# Adsorption in at most $n$ layers: building the limited BET isotherm

A wall offers equivalent adsorption sites. Molecules stack on each site like coins, and a stack may hold $0,1,\dots,n$ molecules. The aim is the mean stack height as a function of vapour pressure, first for any $n$, then for water between two oxide walls with $n=3$.

**Premises and conventions**

- Stacks on different sites are independent: there are no lateral interactions.
- A molecule in the first layer has the partition function $q_1$. A molecule in any higher layer has $q_L$, the same as a molecule of the bulk liquid. Binding energies are included in these factors.
- The vapour is ideal, and the pressure–volume term of the liquid is left out of its chemical potential.
- $p$ is the vapour pressure, $p_0$ the saturation pressure of the bulk liquid at the same temperature $T$, and $x=p/p_0$.
- $v$ is the adsorbed amount and $v_m$ the amount that puts exactly one molecule on every site. Hence $\theta_n=v/v_m$ is the mean number of molecules per site when the limit is $n$.

Each problem contains a stop. Cover what follows it, make your prediction, then read on.

## Problem 1. What does a stack of height $i$ weigh?

Find the statistical weight of a stack of $i$ molecules in equilibrium with the vapour, and express it through $x$ and one constant $c$.

### Solution

The site exchanges molecules with a reservoir of chemical potential $\mu$. Each molecule therefore brings a factor $\lambda=e^{\mu/k_BT}$ besides its partition function. An empty site has weight 1. A stack with $i\ge 1$ contains one first-layer molecule and $i-1$ higher ones:

$$w_i=\lambda^i q_1 q_L^{\,i-1}.$$

**Stop and predict.** Which combination of $\lambda$ and $q_L$ equals 1 when the vapour is saturated?

In the bulk liquid every molecule has the factor $q_L$, so its chemical potential is $\mu_L=-k_BT\ln q_L$. At saturation the vapour has this same chemical potential, which gives $\lambda_0q_L=1$. For an ideal vapour at fixed $T$, $\lambda$ is proportional to $p$. Therefore

$$\lambda q_L=\frac{\lambda}{\lambda_0}=\frac{p}{p_0}=x .$$

With $c=q_1/q_L$ the weights become

$$w_0=1,\qquad w_i=c\,x^i\quad(1\le i\le n).$$

The constant $c$ appears once in every occupied stack, whatever its height, because every such stack has one molecule touching the wall.

## Problem 2. Which two sums are needed?

Write $\theta_n$ as a ratio of finite sums and evaluate both sums for $x\neq1$.

### Solution

The probability of height $i$ is $w_i$ divided by the sum of all weights. The mean height is

$$\theta_n=\frac{c\,S_1}{1+c\,S_0},\qquad S_0=\sum_{i=1}^{n}x^i,\qquad S_1=\sum_{i=1}^{n}i\,x^i .$$

The first sum is geometric. Subtracting $xS_0$ from $S_0$ cancels all but the first and last terms:

$$(1-x)S_0=x-x^{n+1}\quad\Rightarrow\quad S_0=\frac{x(1-x^n)}{1-x}.$$

**Stop and predict.** Which operation on $S_0$ multiplies each term $x^i$ by its own exponent?

It is $x\,d/dx$, so $S_1=x\,dS_0/dx$. The quotient rule gives

$$\frac{dS_0}{dx}=\frac{[1-(n+1)x^n](1-x)+x-x^{n+1}}{(1-x)^2}.$$

Expand the numerator:

$$1-x-(n+1)x^n+(n+1)x^{n+1}+x-x^{n+1}=1-(n+1)x^n+n\,x^{n+1}.$$

Hence

$$S_1=\frac{x\left[1-(n+1)x^n+n\,x^{n+1}\right]}{(1-x)^2}.$$

A quick check with $n=1$: the bracket is $1-2x+x^2=(1-x)^2$, and $S_1=x$, as the sum itself says.

## Problem 3. Assemble the isotherm

Insert the sums and obtain a closed formula for $v/v_m$.

### Solution

**Stop and predict.** $S_1$ carries $(1-x)^2$ in its denominator and $S_0$ carries $(1-x)$. How many factors $(1-x)$ will remain in front?

Put the denominator of $\theta_n$ over $1-x$:

$$1+cS_0=\frac{1-x+cx-c\,x^{n+1}}{1-x}=\frac{1+(c-1)x-c\,x^{n+1}}{1-x}.$$

Dividing $cS_1$ by this expression cancels one factor $(1-x)$ and leaves one:

$$\boxed{\;\frac{v}{v_m}=\frac{c\,x}{1-x}\;\frac{1-(n+1)x^n+n\,x^{n+1}}{1+(c-1)x-c\,x^{n+1}}\;}$$

This is the BET isotherm limited to $n$ layers. At $x=1$ the closed formula reads $0/0$, and its value there is the limit found in Problem 4.

## Problem 4. Three limits

Find the isotherm (a) for $n=1$, (b) for $n\to\infty$ with $0\le x<1$, and (c) at saturation, $x\to1$, with finite $n$.

### Solution

**(a) One layer.** The numerator bracket is $(1-x)^2$. The denominator factorises:

$$1+(c-1)x-c\,x^2=(1-x)(1+cx).$$

All factors $(1-x)$ cancel, and

$$\theta_1=\frac{cx}{1+cx}.$$

This is the Langmuir isotherm, with equilibrium constant $c/p_0$ when written in terms of $p$.

**(b) No limit on the height.** For $0\le x<1$ both $x^n$ and $n\,x^{n}$ tend to zero, so

$$\theta_\infty=\frac{cx}{(1-x)\left[1+(c-1)x\right]}.$$

This diverges as $x\to1$.

**Stop and predict.** Does the limited isotherm diverge too? Look at the sums before you look at the closed formula.

**(c) Saturation.** The sums $S_0$ and $S_1$ are finite polynomials, and $1+cS_0$ is positive. Nothing diverges. At $x=1$ they are $S_0=n$ and $S_1=n(n+1)/2$, so

$$\theta_n(1)=\frac{c\,n(n+1)}{2(1+cn)}.$$

The closed formula must agree. Set $x=1-\epsilon$ and call the numerator bracket $f$. Its value at $x=1$ is zero, and its derivative is

$$f'(x)=-n(n+1)x^{n-1}(1-x).$$

The derivative also vanishes at $x=1$, while $f''(1)=n(n+1)$. To leading order $f=\tfrac12n(n+1)\epsilon^2$. The denominator bracket vanishes at $x=1$ with slope $(c-1)-c(n+1)=-(1+cn)$, so to leading order it equals $(1+cn)\epsilon$. Then

$$\frac{c}{\epsilon}\cdot\frac{\tfrac12n(n+1)\epsilon^2}{(1+cn)\epsilon}=\frac{c\,n(n+1)}{2(1+cn)},$$

the same value.

## Problem 5. How full can the stacks get?

Let $c>0$ and let $n$ be finite. Show that $\theta_n$ rises steadily with $x$. Then find an upper bound for $0\le x\le1$, and the condition on $c$ for reaching half of the capacity $n$ below saturation. Finally, find where the limit on the height first shows at small $x$.

### Solution

**Slope.** Let $\xi=1+cS_0$ be the sum of all weights. Since $x\,d/dx$ multiplies $x^i$ by $i$,

$$\theta_n=\frac{x}{\xi}\frac{d\xi}{dx},\qquad x\frac{d\theta_n}{dx}=\langle i^2\rangle-\langle i\rangle^2 .$$

The right side is the variance of the stack height. For $x>0$ several heights have nonzero probability, so the variance is positive and $\theta_n$ increases strictly.

**Stop and predict.** At saturation, will the average stack be filled to its limit $n$ if the wall binds very strongly?

**Bound.** Because of the positive slope, the largest value on $0\le x\le1$ is the one at $x=1$:

$$\theta_n(x)\le\frac{n+1}{2}\,\frac{cn}{1+cn}<\frac{n+1}{2}.$$

Strong binding to the wall removes bare sites, but it does not favour tall stacks over short ones. At $x=1$ the weights of heights $1,\dots,n$ are all equal to $c$, and the average over these heights is $(n+1)/2$.

**Half capacity.** Since $\theta_n$ increases from zero, it passes $n/2$ below saturation exactly when $\theta_n(1)>n/2$:

$$\frac{c(n+1)}{1+cn}>1\quad\Longleftrightarrow\quad c>1 .$$

The condition does not contain $n$.

**Onset of the limit.** Compare the sums for $n$ layers with those for unlimited layers. The first missing term in $S_1$ is $(n+1)x^{n+1}$. The first missing term in $S_0$ is $x^{n+1}$, and it affects $\theta$ one order later because it is multiplied by the numerator, which starts at order $x$. Thus

$$\theta_\infty-\theta_n=(n+1)\,c\,x^{n+1}+O(x^{n+2}).$$

At small $x$, both isotherms begin as $cx$.

## Problem 6. Water in a narrow gap between oxide walls

A model gap of width 2.0 nm lies between two parallel, identical oxide walls at 300 K and is open to water vapour. Each wall may fill its own half of the gap, and stacks on facing walls do not interact. The model uses these assumed parameters:

- layer thickness $d=$ 0.3 nm;
- site density $\sigma=$ 10 nm$^{-2}$ on each wall;
- excess binding energy $\Delta\varepsilon=$ 100 meV of a first-layer molecule over a higher-layer molecule;
- equal remaining factors in $q_1$ and $q_L$.

Find (a) $n$ and $c$, (b) the isotherm and the amount of water per gap area, (c) the filling at saturation, and (d) the relative pressure at which half of the layer capacity is occupied.

### Solution

**(a) Parameters.** Half the gap has room for the whole number of layers

$$n=\left\lfloor\frac{w}{2d}\right\rfloor=3 .$$

With equal remaining factors, $q_1/q_L$ contains the energy difference alone:

$$c=e^{\Delta\varepsilon/k_BT}.$$

This gives $c=$ 47.9.

**(b) Isotherm.** For $n=3$ the result of Problem 3 is

$$\theta_3=\frac{cx}{1-x}\,\frac{1-4x^3+3x^4}{1+(c-1)x-c\,x^4}=\frac{c(x+2x^2+3x^3)}{1+c(x+x^2+x^3)}.$$

Both walls contribute, so the number of molecules per unit gap area is $\Gamma=2\sigma\theta_3$. The fraction of bare sites is $P_0=1/[1+c(x+x^2+x^3)]$.

**Stop and predict.** In which row below will the unlimited formula ask for more layers than the half-gap can hold?

| $x=p/p_0$ | $\theta_3$ | $\theta_\infty$ | $P_0$ | $\Gamma$ (nm$^{-2}$) |
|---|---|---|---|---|
| 0.2 | 1.13 | 1.15 | 0.0777 | 22.6 |
| 0.5 | 1.53 | 1.96 | 0.0233 | 30.7 |
| 0.9 | 1.91 | 9.98 | 0.00849 | 38.3 |
| 1 | 1.99 | diverges | 0.00692 | 39.7 |

At $x=$ 0.9 the unlimited formula gives $\theta_\infty>3$, which contradicts the geometry of the gap. The limited formula stays below 2, as the bound $(n+1)/2$ requires.

The three-layer isotherm $\theta_3$ and the unlimited isotherm $\theta_\infty$, both plotted against $x$ for $c=$ 47.9, nearly coincide at low pressure and then separate. The unlimited curve crosses the capacity of three layers at $x=$ 0.67, while the limited one stays well below it.

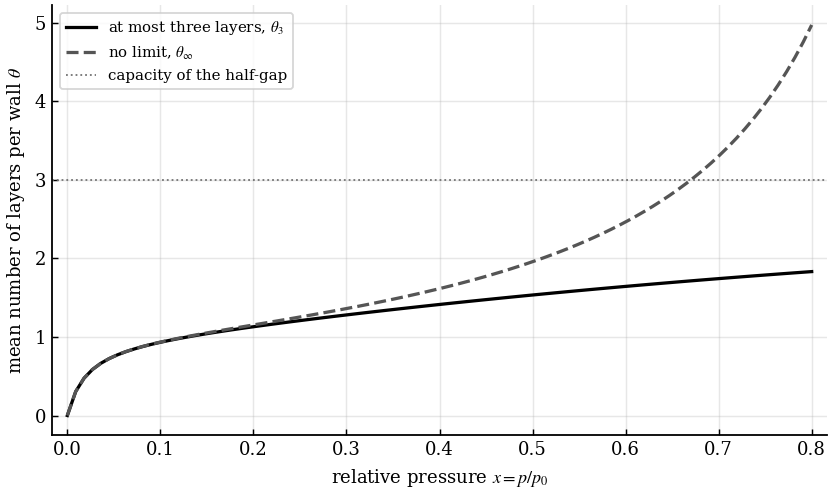

**(c) Saturation.** From Problem 4,

$$\theta_3(1)=\frac{6c}{1+3c}.$$

The model gives 1.99 layers per wall, or 66.2 % of the three-layer capacity. The heights 1, 2 and 3 each have probability $c/(1+3c)$, here 0.331. The remaining probability belongs to bare sites.

**(d) Half capacity.** Since $c>1$, Problem 5 guarantees a solution below saturation, and the positive slope makes it unique.

**Stop and predict.** Setting $\theta_3=3/2$ gives an equation of which degree in $x$?

Clear the denominators:

$$2c(x+2x^2+3x^3)=3+3c(x+x^2+x^3).$$

Collecting powers gives a cubic:

$$c\,x\,(3x^2+x-1)=3 .$$

Its root between 0 and 1 is $x=$ 0.470. At this relative pressure the two walls together hold 30 molecules per nm$^2$ of gap area, half of the capacity $2\sigma n=$ 60 nm$^{-2}$.